Harmonic aliasing rule of N-step phase detection

1. Premises and conventions

I consider one pixel of an interferometer. Its signal depends on an interference phase θ = φ + δ, where φ is the phase I want to measure and δ is a shift that I impose. I work from four premises.

P1. The signal I(θ) is real and 2π-periodic, and it has an absolutely convergent Fourier series

I(θ) = Σ c(m) exp(imθ), summed over all integers m.   (1)

Since I is real, c(−m) = c(m)*, where the star denotes the complex conjugate. For m ≥ 1, the harmonic of order m is the pair of terms with indexes m and −m, which add up to 2|c(m)| cos(mθ + arg c(m)). I call c(0) the background and the harmonic of order 1 the fundamental.

P2. The fundamental does not vanish, and I choose the origin of θ so that c(1) is real and positive. Thus φ is the phase of the fundamental at zero shift.

P3. I record N frames, with N ≥ 3, at the equally spaced shifts δₙ = 2πn/N, n = 0, 1, …, N − 1. The shift is constant during each frame.

P4. The phase φ and the coefficients c(m) are the same in all frames, and there is no noise. The recorded values are therefore Iₙ = I(φ + δₙ).

By synchronous detection I mean forming the complex number Z and taking its argument Φ as the estimate of φ:

Z = (1/N) Σₙ Iₙ exp(−iδₙ),   Φ = arg Z.   (2)

Here Σₙ runs over the N frames, and Φ is defined when Z ≠ 0. The phase error is ε = Φ − φ, reduced to the interval −π < ε ≤ π. I say that a harmonic is rejected if Z is independent of its coefficient for every φ.

2. The sum over the steps

For an integer k I need the average

G(k) = (1/N) Σₙ exp(ikδₙ) = (1/N) Σₙ zⁿ,   z = exp(2πik/N).

If k is a multiple of N, then z = 1, each of the N terms equals 1, and G(k) = 1. If k is not a multiple of N, then z ≠ 1 and the finite geometric series gives

G(k) = (1 − z^N)/[N(1 − z)].

The numerator vanishes because z^N = exp(2πik) = 1. Hence

G(k) = 1 if N divides k, and G(k) = 0 otherwise.   (3)

3. The aliasing rule

I insert (1) into (2). By P1 the series converges absolutely, so I may exchange it with the sum over the frames:

Z = Σ c(m) exp(imφ) (1/N) Σₙ exp[i(m − 1)δₙ] = Σ c(m) exp(imφ) G(m − 1).

By (3), the term with index m survives if and only if m − 1 is a multiple of N. The surviving indexes fall into three groups. The first is m = 1. The second consists of the positive indexes m = jN + 1, with j = 1, 2, …. The third consists of the negative indexes m = 1 − jN = −(jN − 1), again with j = 1, 2, …. A negative index −(jN − 1) belongs to the harmonic of order jN − 1 and carries the coefficient c(jN − 1)*. Collecting the three groups, with Σⱼ running over j ≥ 1, I obtain

Z = c(1) exp(iφ) + Σⱼ c(jN + 1) exp[i(jN + 1)φ] + Σⱼ c(jN − 1)* exp[−i(jN − 1)φ].   (4)

The condition N ≥ 3 enters here. The background has the factor G(−1), and the conjugate half of the fundamental has the factor G(−2). Both factors vanish for N ≥ 3, since N then divides neither 1 nor 2. A purely sinusoidal fringe therefore gives Z = c(1) exp(iφ), and by P2 the estimate is Φ = φ.

Equation (4) is the rule I was after. Under P1 to P4, a harmonic of order m ≥ 2 enters Z if and only if

m = jN − 1 or m = jN + 1, with j ≥ 1.   (5)

Every other harmonic is rejected, whatever its amplitude and phase. The lowest order in (5) is N − 1, so for N ≥ 4 all harmonics from 2 to N − 2 are rejected. For N = 3 that range is empty, and the second harmonic enters. Higher orders that miss (5), such as N and 2N, are rejected as well.

I can read the same orders off the samples themselves. Since jNδₙ = 2πjn is a multiple of 2π, for any phase offset ψ

cos[(jN + 1)(φ + δₙ) + ψ] = cos[δₙ + (jN + 1)φ + ψ],

cos[(jN − 1)(φ + δₙ) + ψ] = cos[δₙ − (jN − 1)φ − ψ].

On the N shifts, each of these harmonics takes the same values as a fundamental with a different phase. This is the aliasing: no other choice of weights for the same N frames can remove these orders for every φ and still respond to the fundamental.

4. The form of the phase error

I take the factor c(1) exp(iφ) out of (4):

Z = c(1) exp(iφ) (1 + w),

w = Σⱼ [c(jN + 1) exp(ijNφ) + c(jN − 1)* exp(−ijNφ)]/c(1).   (6)

Because c(1) is positive, the error is

ε = arg(1 + w).   (7)

The quantity w depends on φ through exp(iNφ) alone. The error therefore repeats when φ advances by 2π/N, that is, N times per fringe.

To bound it I define

W = Σⱼ [|c(jN + 1)| + |c(jN − 1)|]/c(1),

so that |w| ≤ W by the triangle inequality. If W < 1, the point 1 + w lies in a disc of radius W centred on 1, and this disc excludes the origin. The two tangents from the origin to the disc make angles ±arcsin W with the real axis. Thus Z cannot vanish, and |ε| ≤ arcsin W.

For W < 1 I can also expand ε = Im ln(1 + w) in powers of w. The terms beyond the first are bounded by W²/2 + W³/3 + …, which is at most W²/[2(1 − W)]. If the coefficients are real, the first term is

Im w = Σⱼ [c(jN + 1) − c(jN − 1)] sin(jNφ)/c(1).   (8)

The two orders jN − 1 and jN + 1 thus produce first-order ripples of the same period, which oppose each other when the two real coefficients have the same sign.

Each order in (5) corrupts the phase when it is the sole aliased harmonic. In that case w = b exp(±ijNφ) with a constant b ≠ 0, so there is a φ at which w = i|b| and ε = arctan|b| ≠ 0. Several aliased harmonics can cancel in the phase, however. If c(jN + 1) = c(jN − 1) for every j, then w in (6) is real, and for W < 1 the error vanishes. The presence of an order from (5) is therefore necessary for an error, and the size of the error is decided by the coefficients.

5. The least number of frames

Suppose I want to reject all harmonics from 2 to M, with M ≥ 2. By (5), N ≥ M + 2 suffices. If instead 3 ≤ N ≤ M + 1, the order N − 1 lies between 2 and M and is not rejected. Synchronous detection therefore needs at least M + 2 frames.

Unequal steps or other weights cannot lower this count for a linear estimator. I take L shifts sₙ that are distinct modulo 2π and fixed complex weights gₙ, and I form Z′ = Σₙ gₙ I(φ + sₙ). With zₙ = exp(isₙ), the term c(m) exp(imφ) enters Z′ with the factor Σₙ gₙ zₙ^m. To obtain Z′ = c(1) exp(iφ) for every φ and every fringe with orders up to M, I need this factor to equal 1 for m = 1. I also need it to vanish for the M + 1 consecutive indexes m = −M, …, 0.

If L ≤ M + 1, the first L of these vanishing conditions form a square homogeneous system for the weights. Its determinant is the product of all zₙ^(−M) times the Vandermonde determinant of the zₙ, which is nonzero because the zₙ are distinct. All weights must then be zero, which contradicts the condition at m = 1. Hence L ≥ M + 2, and the equal steps of P3 with N = M + 2 attain this minimum.

6. The harmonics of a Fizeau fringe

To apply the rule I need the coefficients c(m) of a definite fringe. I take a monochromatic plane wave of wavelength λ, with time dependence exp(−iωt), at normal incidence on a reference surface and a test surface. They are separated by a gap of width d and refractive index 1. I treat them as locally parallel, so that all round trips add coherently at the same pixel. No other reflection reaches the detector, and the detector is linear.

The reference surface is lossless. Its amplitude reflection coefficient is r for light arriving from the source side, with 0 < r < 1. By the Stokes relations the coefficient from the gap side is −r, and the two transmission coefficients have the product 1 − r². The test surface has the amplitude reflection coefficient ρ exp(iχ), with 0 < ρ < 1 and with χ constant over the surface. The round-trip phase at zero shift is

φ = 4πd/λ + χ.

I produce the shifts of P3 by widening the gap by nλ/(2N), with r and ρ unchanged.

For unit incident amplitude, the directly reflected wave is r, and the wave that has made one round trip is (1 − r²)ρ exp(iθ). Each further round trip multiplies it by −q exp(iθ), where q = rρ < 1. Summing the geometric series gives the reflected amplitude

A = r + (1 − r²)ρ exp(iθ)/[1 + q exp(iθ)] = [r + ρ exp(iθ)]/[1 + q exp(iθ)].

The signal, in units of the incident intensity, is

I(θ) = |A|² = (r² + ρ² + 2q cos θ)/(1 + q² + 2q cos θ).

The denominator exceeds the numerator by C = (1 − r²)(1 − ρ²), so

I(θ) = 1 − C/(1 + q² + 2q cos θ).   (9)

To expand (9) I write p = −q and sum two geometric series, one over m ≥ 0 and one over m ≤ 0, subtracting the term m = 0 that is counted twice:

Σ p^|m| exp(imθ) = 1/[1 − p exp(iθ)] + 1/[1 − p exp(−iθ)] − 1 = (1 − q²)/(1 + q² + 2q cos θ).

With K = C/(1 − q²), comparison with (9) gives

c(0) = 1 − K,   c(1) = Kq,   c(m)/c(1) = p^(m − 1) for m ≥ 1.   (10)

The series converges absolutely because q < 1, and c(1) is real and positive. The Fizeau fringe therefore satisfies P1 and P2. It contains every order, and each order is weaker than the one before by the factor q.

7. The Fizeau phase error in closed form

I put (10) into (6) and write u = exp(iNφ). The fundamental and the orders jN + 1 form one geometric series, and the orders jN − 1 form another:

1 + w = 1/(1 − p^N u) + p^(N − 2) u*/(1 − p^N u*).

The common denominator is

D = |1 − p^N u|² = 1 − 2p^N cos Nφ + q^(2N),

which is positive because q < 1. Using uu* = 1, I find the numerator

1 − p^N u* + p^(N − 2) u* (1 − p^N u) = 1 − q^(2N − 2) + p^(N − 2)(1 − q²) u*.

Hence

1 + w = [1 − q^(2N − 2)] [1 + κ exp(−iNφ)]/D,

κ = (−q)^(N − 2) (1 − q²)/[1 − q^(2N − 2)].   (11)

The ratio [1 − q^(2N − 2)]/(1 − q²) equals 1 + q² + … + q^(2N − 4), which exceeds 1. It follows that |κ| < q^(N − 2) < 1. The positive factors in (11) do not affect the argument, and 1 + κ cos Nφ is positive, so (7) becomes

ε = −arctan[κ sin Nφ/(1 + κ cos Nφ)].   (12)

This expression includes all aliased orders and holds for every N ≥ 3 and 0 < q < 1.

To find the extremes I differentiate:

dε/dφ = −Nκ(κ + cos Nφ)/(1 + 2κ cos Nφ + κ²).

The derivative vanishes at cos Nφ = −κ, where sin Nφ = ±√(1 − κ²). At these points |tan ε| = |κ|/√(1 − κ²), so the peak error is

ε(peak) = arcsin|κ|.   (13)

Expanding ε = Im ln[1 + κ exp(−iNφ)] in powers of κ gives the Fourier series

ε = Σₖ (−κ)^k sin(kNφ)/k,   k = 1, 2, ….

For φ uniformly distributed over a period the mean error is zero. The sines are orthogonal and each has mean square 1/2, so

ε(rms) = √[(1/2) Σₖ κ^(2k)/k²].   (14)

Since φ = 4πd/λ + χ, the error in the inferred gap is

Δd = λε/(4π).   (15)

The error in the surface height, counted positive towards the reference, is −Δd. The period 2π/N in φ corresponds to a change of λ/(2N) in the gap.

8. Four steps

For N = 4 the weights exp(−iδₙ) are 1, −i, −1 and i, so

Z = [(I₀ − I₂) + i(I₃ − I₁)]/4.   (16)

Each difference compares two frames separated by π. A shift of π multiplies the harmonic of order m by (−1)^m, so the background and all even orders drop out. The remaining orders 3, 5, 7, 9, … are the numbers 4j ± 1, as (5) requires. Equation (11) reduces to

κ = q²/(1 + q² + q⁴).   (17)

I can check (17) without any Fourier series. With B = 1 + q², equation (9) gives

I₀ − I₂ = 4qC cos φ/(B² − 4q² cos²φ),

I₃ − I₁ = 4qC sin φ/(B² − 4q² sin²φ).

Both denominators are at least (1 − q²)², so multiplying by their product leaves the argument of Z unchanged. Up to a positive factor, Z is then

cos φ (1 + q⁴ + 2q² cos 2φ) + i sin φ (1 + q⁴ − 2q² cos 2φ) = (1 + q² + q⁴) exp(iφ) + q² exp(−3iφ).

Dividing by (1 + q² + q⁴) exp(iφ) leaves 1 + κ exp(−4iφ), with κ as in (17).

9. Numerical illustration: four-step Fizeau test of an aluminium film

I represent the high-reflectance aluminium film by a uniform, opaque model mirror with an assumed intensity reflectance ρ² = 0.9. The reference flat has an assumed reflectance r² = 0.04, and the wavelength is 633 nm. All results below belong to this model.

These values give q = 0.190. By (10), the background is 0.900 and the amplitude of the fundamental is 2c(1) = 0.0378, both in units of the incident intensity. The next orders are:

m = 2: c(m)/c(1) = −0.190, rejected
m = 3: c(m)/c(1) = 0.0360, aliased as 4 − 1
m = 4: c(m)/c(1) = −0.00683, rejected
m = 5: c(m)/c(1) = 0.00130, aliased as 4 + 1

I choose a pixel with φ = π/8 = 0.39270 rad, for which sin 4φ = 1 and cos 4φ = 0. Equation (9) gives the four frames

I₀ = 0.93077,   I₁ = 0.89223,   I₂ = 0.85994,   I₃ = 0.91873.

From (16) I obtain Φ = 0.35801 rad, an error of −0.034692 rad. Equation (17) gives κ = 0.034706, and (12) predicts ε = −arctan κ = −0.034692 rad, the same value.

To see which orders produce this error, I truncate the Fourier series of the fringe. With orders up to 2 the error is zero, although the second harmonic is the strongest one above the fundamental. With orders up to 3, equation (6) gives w = −iq² and ε = −arctan q² = −0.035984 rad. With orders up to 5 it gives w = −i(q² − q⁴) and ε = −0.034690 rad. The fifth harmonic thus offsets part of the error from the third, in agreement with the signs in (8).

Now I let the gap vary across the film, so that φ covers whole periods of the error uniformly. By (13) to (15), the measured topography carries a false ripple with a peak of 1.75 nm, a peak-to-valley height of 3.50 nm and an rms value of 1.24 nm. The ripple repeats four times per fringe, once for each change of λ/8 = 79.1 nm in the gap.

Finally I require a peak height error below 0.1 nm and evaluate (11), (13) and (15) for the same cavity with different numbers of steps:

N = 3: lowest aliased order 2, κ = −0.183, peak error 9.28 nm
N = 4: lowest aliased order 3, κ = 0.0347, peak error 1.75 nm
N = 5: lowest aliased order 4, κ = −0.00658, peak error 0.332 nm
N = 6: lowest aliased order 5, κ = 0.00125, peak error 0.0629 nm

The four-step test of the model mirror misses this requirement. The smallest number of equal steps that meets it is six, which rejects the harmonics of orders 2, 3 and 4.

I compare the peak height errors for three to six steps with the requirement of 0.1 nm, holding r² = 0.04 and λ = 633 nm fixed and raising the test reflectance ρ² up to the model mirror's 0.9. The curves are nearly straight on logarithmic axes because |κ| ≈ q^(N − 2) for small q, so each added step lowers the error by a factor of about q = rρ. Four steps suffice only below ρ² ≈ 0.050, whereas six steps meet the requirement over the whole range.

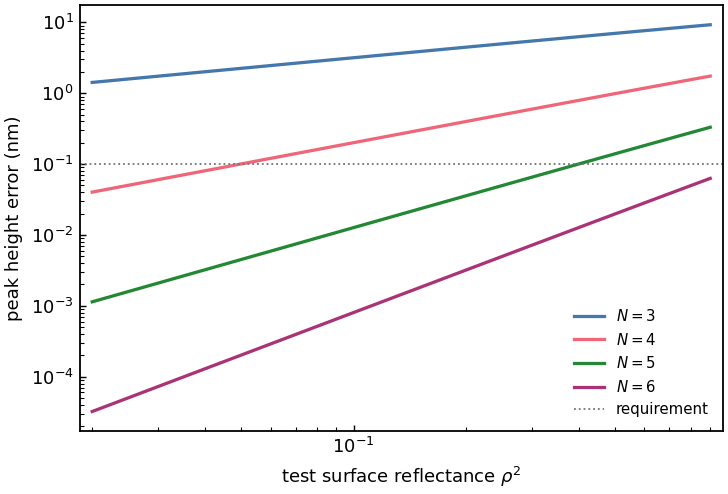

